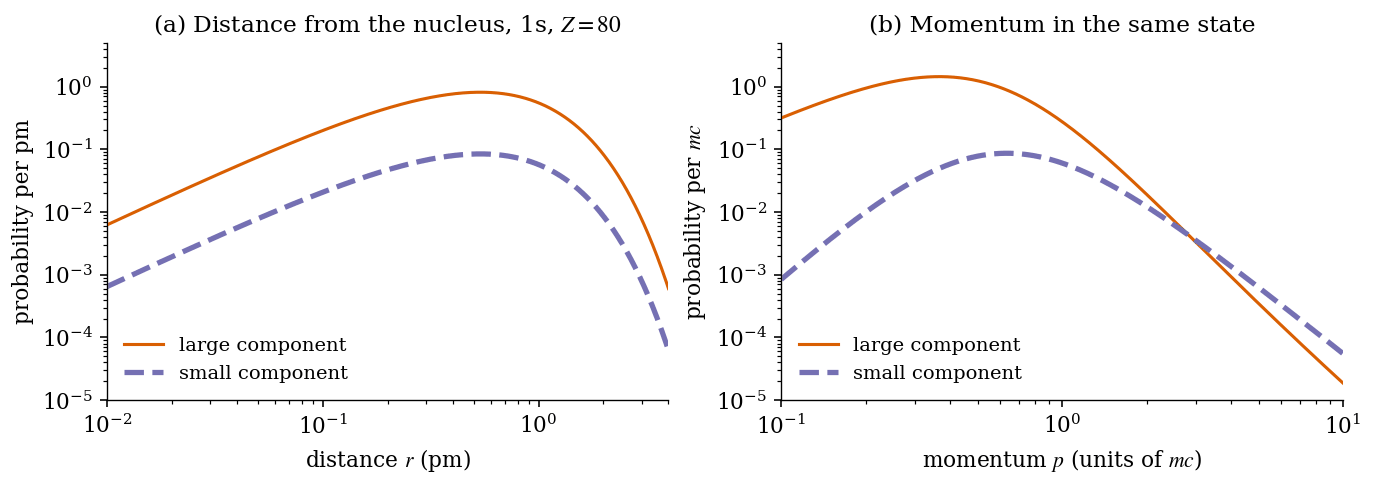

# The crossing does not show a mostly negative-energy electron

In panel (b) the dashed curve overtakes the solid one near $p=2.8\,mc$. It is tempting to conclude that from there on the electron is mostly in negative-energy states. The figure supports a weaker statement: some negative-energy part must be present. How much, the two curves cannot say.

The weaker statement follows from a comparison with a free electron. For a positive-energy plane wave of the Dirac equation, the ratio of small to large density is

$$\frac{\varepsilon-1}{\varepsilon+1},\qquad \varepsilon=\sqrt{1+(p/mc)^2}.$$

This is about 0.5 at $p=2.8\,mc$ and stays below 1 at every momentum. The curves meet at a ratio of 1, so positive-energy plane waves alone cannot build this state. Panel (a) gives no such warning, since there the small component stays near a tenth of the large one at every distance.

## What the curves leave out

Both curves are squared amplitudes, so the relative phase $\delta$ of the two components is lost. Here $\delta$ is measured from the phase that a positive-energy plane wave would have. Where the densities are equal, the negative-energy fraction of the probability at that momentum is

$$\frac12\left(1-\frac{p/mc}{\varepsilon}\cos\delta\right).$$

With $p/mc=2.8$ and $\varepsilon=2.97$, this is about 3% for $\cos\delta=1$ and 97% for $\cos\delta=-1$. The same crossing is compatible with either.

## What would settle it

The authors should give the signed momentum amplitudes, or project the state onto the free-particle solutions. For this state, the exact Dirac 1s solution for one electron and a point nucleus with $Z=80$, one sign is enough. In position space the small component carries a factor $i$ relative to the large one, with a positive coefficient. Being a p function, it gains a factor $-i$ on transformation to momentum space, and $i(-i)=1$. At low momentum both remaining radial integrals are positive, so $\cos\delta=1$ there.

The figure can then do the rest. These integrals are real, and to change sign one would have to pass through zero, which would cut a deep notch into its curve. Neither curve has one between $0.1\,mc$ and the crossing. The sign therefore persists, and the fraction at the crossing is about 3%: the electron there is overwhelmingly in *positive*-energy plane waves, although half its density is in the small component.

I ask that the conclusion be reworded accordingly. "Small component" and "negative-energy part" are different divisions of the state. Nor should the 3% be called a chance of finding a positron: it describes how a single bound state is expanded in free-particle waves.